# Break-even throughput: one KrF exposure against $N$ i-line passes

## Definitions and result

A layer can be patterned in one pass on a short-wavelength tool (flow 1, here KrF) or in $N$ passes on a longer-wavelength tool (flow 2, here i-line). A *pass* is one exposure together with the coating, development, etch, cleaning and measurement that belong to it. Costs are counted in an arbitrary cost unit, cu. The index $i=1,2$ labels the flow.

| Symbol | Meaning | Unit |
|---|---|---|
| $H_i$ | cost of one hour on the exposure tool | cu/h |
| $R_i$ | wafer passes completed per charged tool hour | wafers/h |
| $S_i$ | all other costs of one pass on one wafer | cu |

We take $H_1$, $R_1$ and $R_2$ positive, and $H_2$, $S_1$ and $S_2$ non-negative. Steps common to both flows add the same amount to each and are omitted. Until the last section, no wafer is lost.

The two flows cost the same when the short-wavelength tool runs at

$$
R_1^*=\frac{H_1}{D},\qquad D=N\left(\frac{H_2}{R_2}+S_2\right)-S_1, \tag{1}
$$

provided $D>0$. Flow 1 is cheaper above this rate and dearer below it. If $D\le 0$, flow 1 is dearer at every finite rate.

## Route 1: add up the charges on each wafer

**One pass.** Send $M$ wafers through a pass on a tool of hourly cost $H$, with other pass cost $S$. Wafer $m$ is charged a time $\tau_m$, which includes its share of any setup time. The times may differ from wafer to wafer. The rate is defined as the number of wafers divided by the total charged time:

$$
R=\frac{M}{\sum_{m=1}^{M}\tau_m}.
$$

Wafer $m$ costs $H\tau_m+S$, so the mean cost of the pass is

$$
\frac1M\sum_{m=1}^{M}(H\tau_m+S)=\frac HR+S.
$$

**One layer.** A wafer in flow 1 collects one such charge. A wafer in flow 2 collects $N$ of them, with the same $H_2$, $R_2$ and $S_2$ in each pass. The mean costs of a finished layer are

$$
C_1=\frac{H_1}{R_1}+S_1,\qquad C_2=N\left(\frac{H_2}{R_2}+S_2\right). \tag{2}
$$

**Comparison.** Subtracting gives

$$
C_1-C_2=\frac{H_1}{R_1}-D. \tag{3}
$$

Thus $D=C_2-S_1$ is the allowance per wafer that remains for KrF tool time once the other costs of the KrF pass are paid.

If $D>0$, Eq. (3) can be written as

$$
C_1-C_2=H_1\left(\frac1{R_1}-\frac{D}{H_1}\right).
$$

The right side decreases strictly with $R_1$ and vanishes at $R_1=H_1/D$. It is positive below that rate and negative above it, which proves Eq. (1).

If $D\le0$, Eq. (3) gives $C_1-C_2\ge H_1/R_1>0$. As $R_1\to\infty$ the difference falls to $-D=S_1-C_2$. The other costs of the single pass then already equal or exceed the whole cost of flow 2, and no finite rate closes the gap.

## Route 2: minimise the spending of the plant

This route starts from tool hours and material balances, without using Eq. (2). It lets the plant divide its work between the flows, and it solves the resulting linear programme with Lagrange multipliers.

**The programme.** The plant must deliver $Q>0$ patterned wafers in a period. It buys $t\ge0$ hours of KrF time and $u_j\ge0$ hours of i-line time for pass $j=1,\dots,N$. An hour on tool $i$ processes $R_i$ wafers and therefore causes other costs $S_iR_i$. The spending per operating hour is

$$
a=H_1+S_1R_1\quad\text{(KrF)},\qquad b=H_2+S_2R_2\quad\text{(i-line)},
$$

and the quantity to minimise is

$$
K=at+b\sum_{j=1}^{N}u_j.
$$

The period starts with no partly patterned wafers, so a pass cannot process more wafers than the preceding pass supplies. The output must also cover the demand. These conditions say that $N$ surpluses are non-negative:

$$
s_j=R_2(u_j-u_{j+1})\ge0\quad(j<N),\qquad s_N=R_1t+R_2u_N-Q\ge0.
$$

**An identity.** Attach a multiplier $y_j\ge0$ to each surplus and put $y_0=0$. The multiplier $y_j$ acts as an internal price for a wafer that has completed $j$ passes, and $y_N$ prices a finished layer from either flow. Collecting the terms in each $u_j$ gives

$$
\sum_{j=1}^{N}y_js_j=R_1y_Nt-Qy_N+R_2\sum_{j=1}^{N}(y_j-y_{j-1})u_j.
$$

Subtracting this from $K$ and rearranging, we obtain for any choice of multipliers

$$
K=Qy_N+(a-R_1y_N)\,t+\sum_{j=1}^{N}\big[b-R_2(y_j-y_{j-1})\big]u_j+\sum_{j=1}^{N}y_js_j. \tag{4}
$$

**Prices set by the i-line tool.** Choose the multipliers so that each square bracket vanishes. The recursion $y_j-y_{j-1}=b/R_2$ gives $y_j=jb/R_2$. Write $v=Nb/R_2$ for the final price. The last sum in Eq. (4) is non-negative, so every feasible plan obeys

$$
K\ge Qv+gt,\qquad g=a-R_1v. \tag{5}
$$

Here $g$ is the spending in one KrF hour minus the value of that hour's output at the price $v$.

A plan that sends a fraction $f$ of the demand through flow 1, with no surplus, has $t=fQ/R_1$ and $u_j=(1-f)Q/R_2$. It reaches the bound in Eq. (5):

$$
K(f)=Qv+\frac{gQ}{R_1}f. \tag{6}
$$

**The three cases.**

- If $g>0$, the plan $f=0$ costs $Qv$, and by Eq. (5) every plan with $t>0$ costs more. The optimum uses no KrF time.
- If $g=0$, every fraction $f$ reaches the lower bound $Qv$. The flows tie.
- If $g<0$, use Eq. (4) again with $y_j=ja/(NR_1)$. The coefficient of $t$ vanishes, and each square bracket becomes $-gR_2/(NR_1)>0$. Any plan with i-line time then costs more than $Qa/R_1$, which is the cost of the plan $f=1$. The optimum uses no i-line time.

**The switching rate.** Inserting $a$ and $b$ into $g$ gives

$$
g=H_1-R_1\left[\frac{N(H_2+S_2R_2)}{R_2}-S_1\right]=H_1-R_1D.
$$

For $D>0$, $g$ changes from positive to negative at $R_1=H_1/D$, which is Eq. (1). For $D\le0$, $g\ge H_1>0$ at every finite rate, so the optimum contains no KrF time. Equation (6) also shows that a mixture of the flows cannot cost less than the cheaper flow alone.

## Example: the trench layer of a model power device

The layer consists of parallel gate trenches at a pitch $p$ of 500 nm. We model the resolution limit of one exposure as a minimum pitch

$$
p_{\min}=\frac{2k_1\lambda}{\mathrm{NA}},
$$

where $\lambda$ is the wavelength, NA the numerical aperture and $k_1$ a process factor. We assume wavelengths of 248 nm for KrF and 365 nm for i-line. For both tools we assume a numerical aperture of 0.6 and a process factor of 0.5.

The minimum pitches are 413 nm and 608 nm. The KrF tool therefore prints the layer in one exposure, and the i-line tool does not. With $N$ interleaved exposures, each has pitch $Np$, and the condition becomes $Np\ge p_{\min}$. Two i-line passes, each at 1000 nm, satisfy it, so $N=2$.

All costs and rates below are assumed, and the results belong to this model.

| Assumed parameter | KrF | i-line |
|---|---|---|
| $H_i$ (cu/h) | 360 | 160 |
| $R_i$ (wafers/h) | 100 | 80 |
| $S_i$ (cu) | 7 | 4 |

Route 1 gives a double-patterning cost $C_2$ of 12 cu and an allowance $D$ of 5 cu. The break-even rate is **72 wafers/h**. The assumed KrF rate exceeds it, and $C_1$ is 10.6 cu.

Route 2 prices a wafer at 6 cu after the first i-line pass and at 12 cu after the second. At the assumed KrF rate, $g$ is −140 cu/h. It is negative, so the optimum sends all wafers through KrF.

One KrF pass is compared with two i-line passes in the figure, which plots $C_1$ against $R_1$ for three values of $S_1$, with $H_1$ fixed at 360 cu/h and $C_2$ at 12 cu. Each curve falls towards its own $S_1$ as the rate rises, and it crosses $C_2$ at 72 wafers/h for $S_1$ of 7 cu but only at 180 wafers/h for $S_1$ of 10 cu. For $S_1$ of 13 cu, the other costs of the KrF pass already exceed $C_2$, so the curve stays above it at every rate.

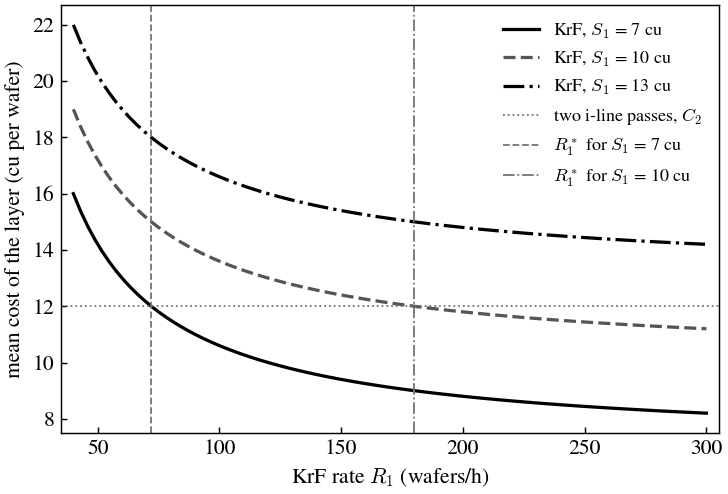

Changing one assumed cost at a time in Eq. (1) gives:

| Case | $D$ (cu) | $R_1^*$ (wafers/h) |
|---|---|---|
| Parameters as above | 5 | 72 |
| $S_1$ raised to 10 cu | 2 | 180 |
| $S_1$ raised to 13 cu | −1 | no finite rate |
| i-line time free of charge, $H_2=0$ | 1 | 360 |

## What each route assumes

**Both routes** take $H_i$, $S_i$ and $R_2$ as fixed while $R_1$ varies. They treat the $N$ passes as equal in cost and rate, and the finished layers of the two flows as equal in value. Neither puts a price on waiting time. Both charge the layer for the tool hours it uses and for no others.

**Route 1** assumes that costs can be assigned to individual wafers and added. It allows the time per wafer to vary, because the total time alone enters $R$. It compares two prescribed flows and requires no model of demand.

**Route 2** assumes that output and spending are proportional to tool hours, and that hours can be bought in any non-negative amount. It also assumes no initial stock of partly patterned wafers. It does not prescribe a single flow: the optimality of a single flow for $g\ne0$ is one of its conclusions.

### Replacing divisible hours by whole tools

Suppose that tools are dedicated to this layer and paid for over a whole period of $T$ hours, with the $N$ passes sharing the i-line tools. With $\lceil x\rceil$ the smallest integer not below $x$, the costs per wafer become

$$
\tilde C_1=\frac{H_1T}{Q}\left\lceil\frac{Q}{R_1T}\right\rceil+S_1,\qquad
\tilde C_2=\frac{H_2T}{Q}\left\lceil\frac{NQ}{R_2T}\right\rceil+NS_2.
$$

Since $0\le\lceil x\rceil-x<1$, we have $C_i\le\tilde C_i<C_i+H_iT/Q$ for $H_i>0$. An advantage $C_1<C_2$ is therefore guaranteed to survive when $Q\ge H_1T/(C_2-C_1)$.

For an assumed period of 720 h, this sufficient demand is 1.85 × 10⁵ wafers. At an assumed demand of 20000 wafers, the KrF flow costs 20.0 cu per wafer and the i-line flow 13.8 cu. The ranking is then reversed although $R_1>R_1^*$.

### Allowing for lost wafers

Let each wafer arrive with a cost $W$ already spent on it. Let a fraction $Y_i$ pass an inspection held after all passes are paid for, with the rest scrapped. A good wafer then costs $(W+C_i)/Y_i$. Equating this for the two flows gives

$$
R_1^*=\frac{H_1}{(Y_1/Y_2)(W+C_2)-W-S_1},
$$

provided the denominator is positive. For equal yields, $W$ cancels and Eq. (1) is recovered. With an assumed $W$ of 200 cu and assumed yields of 0.98 for KrF and 0.97 for i-line double patterning, the break-even rate falls from 72 to 50.1 wafers/h.